**Opening of etch pits at dislocations: the Cabrera criterion**

Aim: find the driving force of dissolution above which a hole along a dislocation line widens without a free-energy barrier. Case treated: the 60° dislocation in a crystal of diamond structure, with numbers for a Ge model.

**1. Premises and conventions**

(a) Shape. The pit is a circular cylinder of radius r with the dislocation on its axis. All energies are per unit depth of pit. The elastic energy of each slice is taken as that of an infinitely long hole.

(b) Chemistry. Δμ > 0 is the free energy released when one atom of unstrained crystal passes into the solution at fixed temperature, pressure and composition. Ω is the crystal volume per atom.

(c) Surface. The crystal–solution interface has free energy γ per area, independent of orientation and of r.

(d) Elasticity. The crystal is a linear, isotropic continuum with shear modulus G and Poisson ratio ν, 0 < ν < 1/2, at every radius used. The pressure of the liquid is the zero of stress, so the hole wall is free of traction.

(e) Dislocation. The line is straight, perfect and undissociated, with Burgers vector of length b at 60° to the line. Its components are

 screw: b_s = b cos 60° = b/2
 edge: b_e = b sin 60° = (√3/2) b

(f) Outer boundary. The crystal is first a coaxial cylinder of radius R with a traction-free surface. Then R → ∞ at fixed r.

**2. Elastic energy of the hollow dislocation**

Polar coordinates ρ, θ; the line lies along z. The displacement jumps across a cut along θ = 0, from ρ = r to ρ = R, and b_e points along this cut.

*Work on the cut.* For a linear elastic body without body forces, the stored energy is half the surface integral of traction times displacement. The two cylindrical surfaces are free and contribute zero. The two end faces of a slice carry opposite tractions and equal displacements, so their work cancels. The cut faces remain:

 E = ½ ∫ (b_e σ_ρθ + b_s σ_θz) dρ, from r to R, at θ = 0 (1)

Edge and screw parts add without a cross term: the edge jump lies in the plane and the screw jump along z.

*Screw part.* Take u_z = b_s θ/2π. Then σ_θz = G b_s/(2πρ) and σ_ρz = 0. This stress is in equilibrium and leaves both cylinders free. Hence

 E_s = (G b_s²/4π) ln(R/r) (2)

*Edge part: stresses.* Try

 σ_ρρ = P sin θ, σ_ρθ = −P cos θ, σ_θθ = Q sin θ

Both in-plane equilibrium equations reduce to Q = ρ dP/dρ + 2P. A solution with three constants D, A, H is

 P = −D/ρ + 2Aρ − 2H/ρ³
 Q = −D/ρ + 6Aρ + 2H/ρ³

*Edge part: displacements.* In plane strain Hooke's law reads

 2G ε_ρρ = (1−ν)σ_ρρ − νσ_θθ
 2G ε_θθ = (1−ν)σ_θθ − νσ_ρρ
 2G ε_ρθ = σ_ρθ

Integrating the strains gives

 2G u_ρ = −D(1−2ν) sin θ ln ρ + 2D(1−ν) θ cos θ + A(1−4ν)ρ² sin θ + H sin θ/ρ²

 2G u_θ = −D[1 + (1−2ν) ln ρ] cos θ − 2D(1−ν) θ sin θ − A(5−4ν)ρ² cos θ − H cos θ/ρ²

Substitution into ε_ρρ = ∂u_ρ/∂ρ, ε_θθ = (u_ρ + ∂u_θ/∂θ)/ρ and 2ε_ρθ = (∂u_ρ/∂θ − u_θ)/ρ + ∂u_θ/∂ρ recovers the three strains. The length unit inside ln ρ is arbitrary: changing it adds a rigid translation.

*Fixing D.* From θ = 0 to θ = 2π, u_θ returns to its value and u_ρ jumps by 2πD(1−ν)/G. This jump is b_e, so

 D = G b_e/[2π(1−ν)] (3)

The terms in A and H are single-valued and leave the Burgers vector unchanged.

*Fixing A and H.* Free surfaces require P = 0 at ρ = r and at ρ = R. With S = r² + R²,

 A = D/(2S), H = −D r²R²/(2S)

Inserting these and factorising,

 P = −D(ρ² − r²)(R² − ρ²)/(Sρ³) (4)

*Edge energy.* At θ = 0 the shear stress is σ_ρθ = −P. Equation (1) gives

 E_e = ½ b_e D [ln(R/r) − (R² − r²)/(R² + r²)] (5)

The last fraction tends to 1 as R → ∞. It therefore drops out of the energy difference between two hole radii.

*Sum.* Let r₁ be a fixed reference radius. For R → ∞, equations (2), (3) and (5) give

 E(r) − E(r₁) = −(M b²/4π) ln(r/r₁) (6)

 M b² = G b_s² + G b_e²/(1−ν)

For the 60° line, b_s² = b²/4 and b_e² = 3b²/4, so

 M = G [1/4 + 3/(4(1−ν))] = G(4−ν)/[4(1−ν)] (7)

For a pure screw M = G. Since 4 − ν > 4(1−ν) for ν > 0, the 60° line has the larger M at equal G.

**3. Free energy of the pit**

Three changes accompany a hole of radius r, per unit depth.

– Dissolution: πr²/Ω atoms leave, contributing −πr²Δμ/Ω.
– Surface: the wall contributes 2πrγ. The pit floor has the same area as the lost mouth, so these two cancel.
– Elasticity: equation (6).

Up to a constant independent of r,

 F(r) = −πr²Δμ/Ω + 2πrγ − (M b²/4π) ln(r/r₁) (8)

Define two lengths:

 r_c = γΩ/Δμ
 r_F = M b²/(8π²γ)

Then Δμ/Ω = γ/r_c and M b²/4π = 2πγ r_F.

**4. Stationary radii**

Differentiate (8):

 dF/dr = −2πγ r/r_c + 2πγ − 2πγ r_F/r
  = −[2πγ/(r_c r)] (r² − r_c r + r_c r_F) (9)

The prefactor is negative for every r > 0. Stationary radii are therefore the positive roots of the quadratic:

 r± = (r_c/2)[1 ± s], s = √(1 − 4r_F/r_c) (10)

*Case r_c > 4r_F.* Both roots are real, distinct and positive, because their sum r_c and product r_c r_F are positive. Equation (9) gives the signs:

– r < r₋: F falls with r.
– r₋ < r < r₊: F rises with r.
– r > r₊: F falls with r.

So r₋ is a local minimum, a narrow hollow core at rest. r₊ is a maximum, the radius which the pit must exceed to grow downhill without limit.

Because 1 − s² = 4r_F/r_c, the smaller root can also be written

 r₋ = 2r_F/(1 + s) (11)

As Δμ → 0, r_c → ∞ and s → 1. Then r₋ → r_F and r₊ → ∞. Thus r_F is the radius of the hollow core in equilibrium with a saturated solution. As s falls from 1 to 0, r₋ grows from r_F to 2r_F.

**5. Barrier below the threshold**

Let W = F(r₊) − F(r₋). From (8),

 W = πγ[−(r₊² − r₋²)/r_c + 2(r₊ − r₋) − 2r_F ln(r₊/r₋)]

Use r₊ + r₋ = r_c and r₊ − r₋ = r_c s. The first two terms combine to r_c s:

 W = πγ{r_c s − 2r_F ln[(1+s)/(1−s)]}

The logarithm is 2 artanh s, and r_c = 4r_F/(1−s²). With 4πγr_F = M b²/2π,

 W = (M b²/2π)[s/(1−s²) − artanh s] (12)

The bracket is zero at s = 0. Its derivative is

 d/ds [s/(1−s²) − artanh s] = (1+s²)/(1−s²)² − 1/(1−s²) = 2s²/(1−s²)²

This is positive for 0 < s < 1. Hence W > 0 below the threshold, and W falls steadily as Δμ rises, because s then falls. For s → 0 the bracket tends to (2/3)s³, so the barrier closes as

 W → (M b²/3π) s³

**6. The criterion**

The barrier reaches zero when s = 0, that is r_c = 4r_F. Inserting the definitions,

 γΩ/Δμ_c = M b²/(2π²γ)

 **Δμ_c = 2π²γ²Ω/(M b²)** (13)

*Above the threshold.* For Δμ > Δμ_c we have r_c < 4r_F. Completing the square in (9),

 r² − r_c r + r_c r_F = (r − r_c/2)² + r_c(4r_F − r_c)/4 > 0

So dF/dr < 0 at every r > 0: the hole widens downhill from any starting radius.

*At the threshold.* For Δμ = Δμ_c the added constant is zero. F has a horizontal inflection at r = 2r_F and falls elsewhere. The barrier is already absent, but the driving force vanishes at this one radius.

*Second route.* By (9), F does not rise at radius r if

 Δμ/Ω ≥ γ(1/r − r_F/r²)

The right-hand side is the capillary resistance less the elastic help. Put u = 1/r:

 γ(u − r_F u²) = γ/(4r_F) − γr_F[u − 1/(2r_F)]²

Its maximum is γ/(4r_F), at r = 2r_F. Opening without a barrier requires Δμ/Ω to reach this maximum, which reproduces (13) in the form

 Δμ_c = γΩ/(4r_F)

*Ratio form.* Since r_c is inversely proportional to Δμ, 4r_F/r_c = Δμ/Δμ_c. Therefore

 s = √(1 − Δμ/Δμ_c) (14)

**7. Consequences**

*Dislocation-free crystal.* Set b = 0 in (8). Then F = πγ(2r − r²/r_c), which starts from zero at r = 0 and has its maximum at r = r_c:

 W₀ = πγ r_c = πγ²Ω/Δμ (15)

W₀ is positive for every finite Δμ. Within these premises, a solution with Δμ > Δμ_c opens pits without a barrier at the dislocation, while a cylindrical pit in perfect crystal still faces W₀.

*Interface energy.* At fixed M, b and Ω, Δμ_c is proportional to γ². An additive in the solution that halves γ lowers the threshold to one quarter.

*Line character.* At equal b, γ and Ω, Δμ_c is proportional to 1/M. By (7), the 60° line opens at a lower driving force than a pure screw.

**8. Numerical illustration: 60° dislocation in a Ge model**

*Elastic input.* Compiled stiffnesses of Ge (M. Råsander, 2015): C11 = 129 GPa, C12 = 48 GPa, C44 = 67 GPa. The isotropic medium of premise (d) is given their Voigt averages, with B the bulk modulus:

 G = (C11 − C12 + 3C44)/5 = 56.4 GPa
 B = (C11 + 2C12)/3 = 75.0 GPa
 ν = (3B − 2G)/(6B + 2G) = 0.199

Equation (7) then gives M = 66.9 GPa, which is 1.19 times G.

*Assumed parameters.* The lattice parameter is assumed to be a = 0.57 nm and the interface energy γ = 0.5 J/m². The results below belong to this model.

*Geometry.* The Burgers vector is (a/2)[110] and the line runs along [011]. The cosine of the angle between them is 1/2, as a 60° dislocation requires. The cubic cell of the diamond structure holds 8 atoms. Hence

 b = a/√2 = 0.403 nm
 Ω = a³/8 = 0.0231 nm³

*Threshold.*

 r_F = M b²/(8π²γ) = 0.275 nm
 Δμ_c = 2π²γ²Ω/(M b²) = 65.6 meV per atom

At the threshold the inflection lies at 2r_F = 0.551 nm.

*Below the threshold.* Choose Δμ = 0.8 Δμ_c = 52.5 meV per atom. From (14), s = 0.447. Then

 r_c = 1.38 nm
 r₋ = 0.381 nm
 r₊ = 0.996 nm
 W = 0.840 eV per nm of depth

For the same solution, (15) gives W₀ = 13.5 eV per nm in the dislocation-free model crystal. The dislocation thus reduces the barrier to a fraction 0.0622 of W₀. Raising Δμ above 65.6 meV per atom removes the barrier at the dislocation altogether.

The free energy F per unit depth, equation (8) with r₁ = r_F, is plotted against the pit radius for driving forces below, at and above Δμ_c, with γ = 0.5 J/m², a = 0.57 nm and the elastic constants of the Ge model held fixed. Below the threshold a minimum and a maximum enclose the barrier; at the threshold they have merged into the horizontal inflection at 2r_F, and above it F falls throughout.

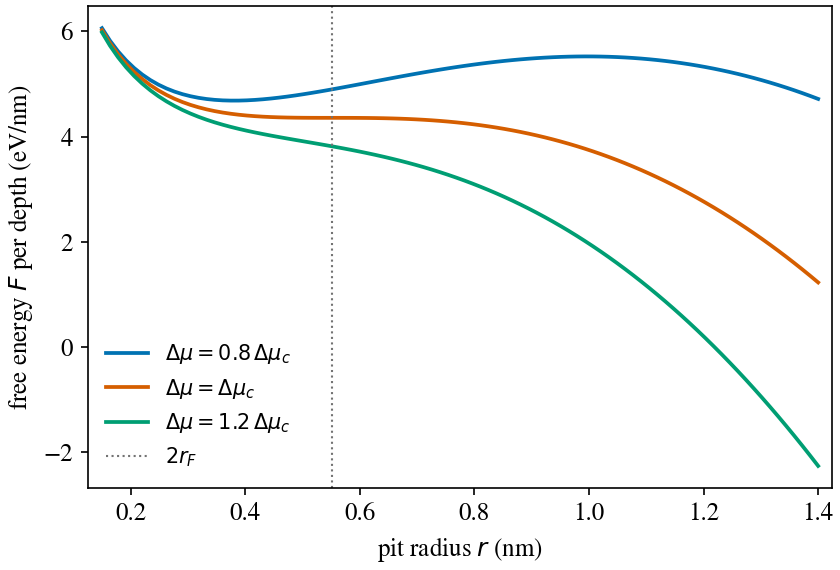

